# Modulation transfer function of repeated inefficient charge transfer

A charge packet in a CCD delay line passes through $n$ transfers. If each transfer leaves a fraction $\epsilon$ behind for one clock period, a sinusoidal signal leaves the line with its amplitude multiplied by

$$
|H|=\left[\frac{1-\epsilon}{\sqrt{1-2\epsilon\cos\omega+\epsilon^2}}\right]^n .
$$

This page derives the formula, finds its limits and gives numbers for a line of 256 stages at one quarter of the sampling frequency.

## Premises and conventions

- One signal sample enters per clock period. The sampling frequency is $f_s$, the signal frequency is $f$, and $\omega=2\pi f/f_s$ is the phase advance per sample, with $0\le\omega\le\pi$.
- $\epsilon$ is counted per transfer, not per stage, and $0<\epsilon<1$. It is the same for every transfer and every packet size.
- The charge left behind joins the next packet, one clock period later, and is then transferred with it.
- A line of $S$ stages with $p$ transfers per stage has $n=pS$.
- $|H|$ describes the transfers alone. Input sampling and output circuits are outside the model.

## Derivation

Let $x_k$ be the charge arriving at one transfer in period $k$, $q_k$ the charge present just before the transfer, and $y_k$ the charge passed on. Then

$$
q_k=x_k+\epsilon q_{k-1},\qquad y_k=(1-\epsilon)q_k .
$$

For a steady signal $x_k=Xe^{i\omega k}$, the first equation gives $q_k=x_k/(1-\epsilon e^{-i\omega})$. One transfer therefore has the response

$$
H_1=\frac{1-\epsilon}{1-\epsilon e^{-i\omega}} .
$$

The nominal delay contributes a phase factor of magnitude one. The $n$ transfers act in succession, so their magnitudes multiply, which gives the opening formula. At $\omega=0$ the magnitude is 1: a constant bias charge passes unchanged, and a sinusoid can ride on it without negative packets.

## Dimensional analysis

The inputs are $f$, $f_s$, $n$ and $\epsilon$. Only the two frequencies carry a dimension, so they enter as $f/f_s$. The signal amplitude drops out because the charge balance is linear.

The formula permits a further reduction. With $1-2\epsilon\cos\omega+\epsilon^2=(1-\epsilon)^2+2\epsilon(1-\cos\omega)$,

$$
|H|=(1+b)^{-n/2},\qquad
b=\frac{4\epsilon\sin^2(\omega/2)}{(1-\epsilon)^2}.
$$

Three dimensionless inputs have become two: the number of transfers $n$ and the loss parameter $b$ of a single transfer.

## Small and large $\epsilon$

### Small $\epsilon$

Expanding the logarithm of $1-\epsilon e^{-i\omega}$ and taking the real part gives, for all $0<\epsilon<1$,

$$
\ln|H|=-n\sum_{m=1}^{\infty}\frac{\epsilon^m}{m}\,(1-\cos m\omega).
$$

The first two terms are

$$
\ln|H|=-n\epsilon(1-\cos\omega)-n\epsilon^2\sin^2\omega+O(n\epsilon^3).
$$

The leading term yields the exponential law

$$
|H|\approx e^{-n\epsilon(1-\cos\omega)} .
$$

No term of the sum raises $|H|$, so the exponential law is an upper bound. Since $1-\cos m\omega\le2$, the terms beyond the first add at most $n\epsilon^2/(1-\epsilon)$ to the exponent's magnitude. A small $\epsilon$ is thus not enough for a small relative error in $|H|$; a small $n\epsilon^2$ is sufficient.

### $\epsilon$ close to 1

Write $\eta=1-\epsilon$ for the transferred fraction and $s=\sin(\omega/2)$. At fixed $s>0$ and $\eta\to0$,

$$
|H|=\left(\frac{\eta}{2s}\right)^n
\exp\!\left[\frac{n\eta}{2}+O(n\eta^2)\right].
$$

Each transfer now passes an amplitude proportional to $\eta$. The limit requires a fixed nonzero frequency, because $|H|=1$ at $\omega=0$ for every $\eta>0$.

### Crossover within one transfer

At $b=1$ a single transfer reduces the squared amplitude to one half. The corresponding phase advance $\omega_1$ satisfies

$$
\sin\frac{\omega_1}{2}=\frac{1-\epsilon}{2\sqrt{\epsilon}} .
$$

It lies in the band if $\epsilon\ge3-2\sqrt2$, which is 0.172. For an assumed, strongly lossy transfer with $\epsilon$ = 0.5, the crossover is at $f/f_s$ = 0.115. As $\eta\to0$, $\omega_1$ approaches $\eta$.

## Small and large $n$

Define the attenuation per transfer $\lambda=\tfrac12\ln(1+b)$, so that $|H|=e^{-n\lambda}$.

- **Few transfers, $n\lambda\ll1$:** $1-|H|=n\lambda-\tfrac12(n\lambda)^2+\dots$. The loss grows linearly, and the first correction reduces it.
- **Many transfers, $n\lambda\gg1$:** $|H|$ is small, and each further transfer multiplies it by the same factor $e^{-\lambda}$.

The crossover to $|H|=1/e$ is at

$$
n_e=\frac{2}{\ln(1+b)}=\frac{2}{b}+1+O(b)\qquad(b\ll1).
$$

A different limit keeps $N=n\epsilon$ fixed while $n$ grows. Substituting $\epsilon=N/n$ in the series gives

$$
\ln|H|=-N(1-\cos\omega)-\frac{N^2\sin^2\omega}{n}+O\!\left(\frac{N^3}{n^2}\right).
$$

In this limit, lines with equal $N$ share one transfer curve. Doubling the number of transfers is then equivalent to doubling $\epsilon$.

## Low and high frequency

### Low frequency

At fixed $\epsilon$,

$$
\ln|H|=-\frac{n\epsilon}{2(1-\epsilon)^2}\,\omega^2
+\frac{n\epsilon(1+4\epsilon+\epsilon^2)}{24(1-\epsilon)^4}\,\omega^4+O(\omega^6).
$$

The curve starts as a Gaussian. The two displayed terms have equal magnitude at

$$
\omega_2=\frac{\sqrt{12}\,(1-\epsilon)}{\sqrt{1+4\epsilon+\epsilon^2}} .
$$

For $\epsilon\to0$ this tends to $\sqrt{12}$, which is beyond the band edge $\pi$. For $\epsilon\to1$ it shrinks as $\sqrt2\,(1-\epsilon)$. At one quarter of the sampling frequency and small $\epsilon$, the quadratic term alone overstates the exponent by the factor $\pi^2/8$ = 1.23.

### Near half the sampling frequency

With $\delta=\pi-\omega$,

$$
\ln|H|=-2n\,\operatorname{artanh}\epsilon
+\frac{n\epsilon}{2(1+\epsilon)^2}\,\delta^2+O(\delta^4).
$$

The magnitude is lowest at $\delta=0$, where $|H|=[(1-\epsilon)/(1+\epsilon)]^n$.

### Bandwidth of a long line

Under the exponential law, $|H|$ falls to $1/e$ at $1-\cos\omega_e=1/N$. This has a solution in the band if $N\ge1/2$. For $N\gg1$,

$$
\omega_e=\sqrt{\frac{2}{N}}\left(1+\frac{1}{12N}+\dots\right).
$$

The bandwidth thus scales as $(n\epsilon)^{-1/2}$: four times as many transfers halve it.

### Fixed delay time

The nominal delay is $\tau=S/f_s$, hence $n=p\tau f_s$. For $\omega\ll1$ and $\epsilon\ll1$, the leading exponent becomes

$$
-\ln|H|\approx\frac{2\pi^2p\,\epsilon\,\tau f^2}{f_s}.
$$

At fixed $p$, $\epsilon$, $\tau$ and $f$, doubling the clock rate halves the exponent. The line has twice as many stages, but the squared phase advance is four times smaller.

## Numbers for the delay line

The model line has 256 stages, an assumed 3 transfers per stage and an assumed $\epsilon$ = 10⁻⁴. It therefore makes $n$ = 768 transfers. At $f=f_s/4$, $\omega=\pi/2$ and

$$
|H|=\left[\frac{1-\epsilon}{\sqrt{1+\epsilon^2}}\right]^n .
$$

The results are:

- accumulated loss parameter $n\epsilon$ = 0.0768
- $|H|$ = 0.9261, an attenuation of 0.667 dB in the amplitude convention $-20\log_{10}|H|$
- linear estimate $1-n\epsilon$ = 0.9232
- at half the sampling frequency, $|H|$ = 0.8576

The next table varies the assumed $\epsilon$ at the same $n$ and frequency. The last column is the relative shortfall of the full formula below the exponential law, $1-|H|e^{n\epsilon}$.

| $\epsilon$ | $n\epsilon$ | $\lvert H\rvert$, full formula | $e^{-n\epsilon}$ | Shortfall |
|---|---|---|---|---|
| 10⁻⁵ | 0.00768 | 0.9923 | 0.9923 | 7.68 × 10⁻⁸ |
| 10⁻⁴ | 0.0768 | 0.9261 | 0.9261 | 7.68 × 10⁻⁶ |
| 10⁻³ | 0.768 | 0.4636 | 0.4639 | 7.68 × 10⁻⁴ |
| 10⁻² | 7.68 | 4.277 × 10⁻⁴ | 4.620 × 10⁻⁴ | 0.0742 |

While $n\epsilon^2\ll1$, the shortfall follows $n\epsilon^2$: a tenfold increase in $\epsilon$ raises it about a hundredfold.

The plot below shows the full formula for $|H|$ against $f/f_s$ at $n$ = 768, for the four values of $\epsilon$ in the table. Every curve starts at 1 and is lowest at half the sampling frequency. For $\epsilon$ = 10⁻⁴ the magnitude stays above $1/e$ across the whole band, while for $\epsilon$ = 10⁻² it falls to $1/e$ already at $f/f_s$ = 0.0813.

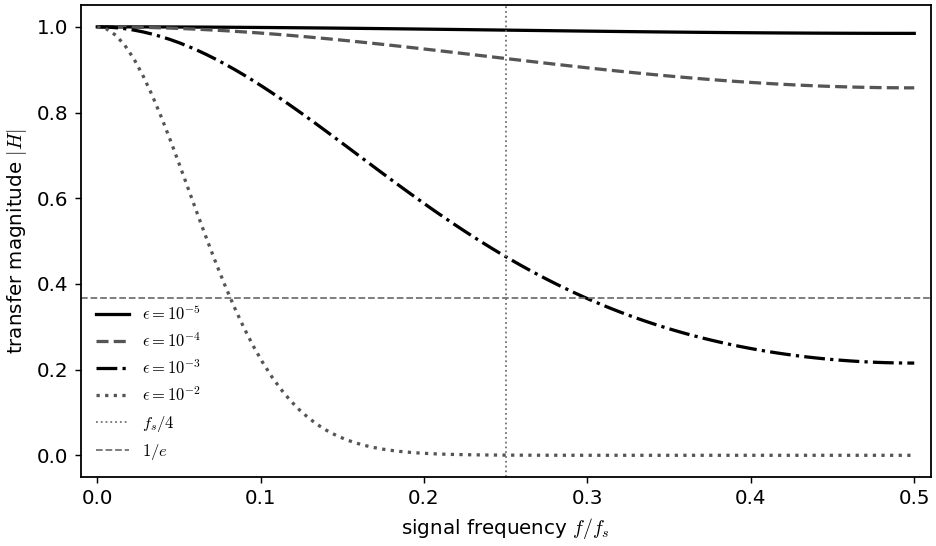

### Where the crossovers lie

| Crossover | Condition | Value for the model line |
|---|---|---|
| $1/e$ at $f_s/4$, varying $n$ | $n=2/\ln(1+b)$ | 9999 transfers |
| $1/e$ at $f_s/4$, varying $\epsilon$ | $(1+b)^{-n/2}=1/e$ | $\epsilon$ = 0.00130 |
| $1/e$ at $f_s/2$, varying $\epsilon$ | $\epsilon=\tanh[1/(2n)]$ | $\epsilon$ = 6.51 × 10⁻⁴ |
| Second-order exponent reaches 1 at $f_s/4$ | $\epsilon=1/\sqrt n$ | $\epsilon$ = 0.0361 |

At the last crossover, which is taken at $f_s/4$, the exponential law gives $e^{-\sqrt n}$ = 9.21 × 10⁻¹³, and the second-order term lowers this by a further factor $e$.

### Loss budget

Suppose the line must keep $|H|\ge M$. Put $B=M^{-2/n}-1$ and $g=1-\cos\omega$. Setting $b=B$ gives a quadratic equation for $\epsilon$, whose root below 1 is

$$
\epsilon_M=\frac{B}{B+g+\sqrt{g(g+2B)}} .
$$

For $n\gg\ln(1/M)$ at fixed $g>0$, this reduces to $\epsilon_M\approx\ln(1/M)/(ng)$. With a required $M$ = 0.9 at $f_s/4$, the full expression allows $\epsilon$ up to 1.37 × 10⁻⁴ per transfer. The permitted loss per transfer is inversely proportional to the number of transfers in this limit, so doubling the line length halves it.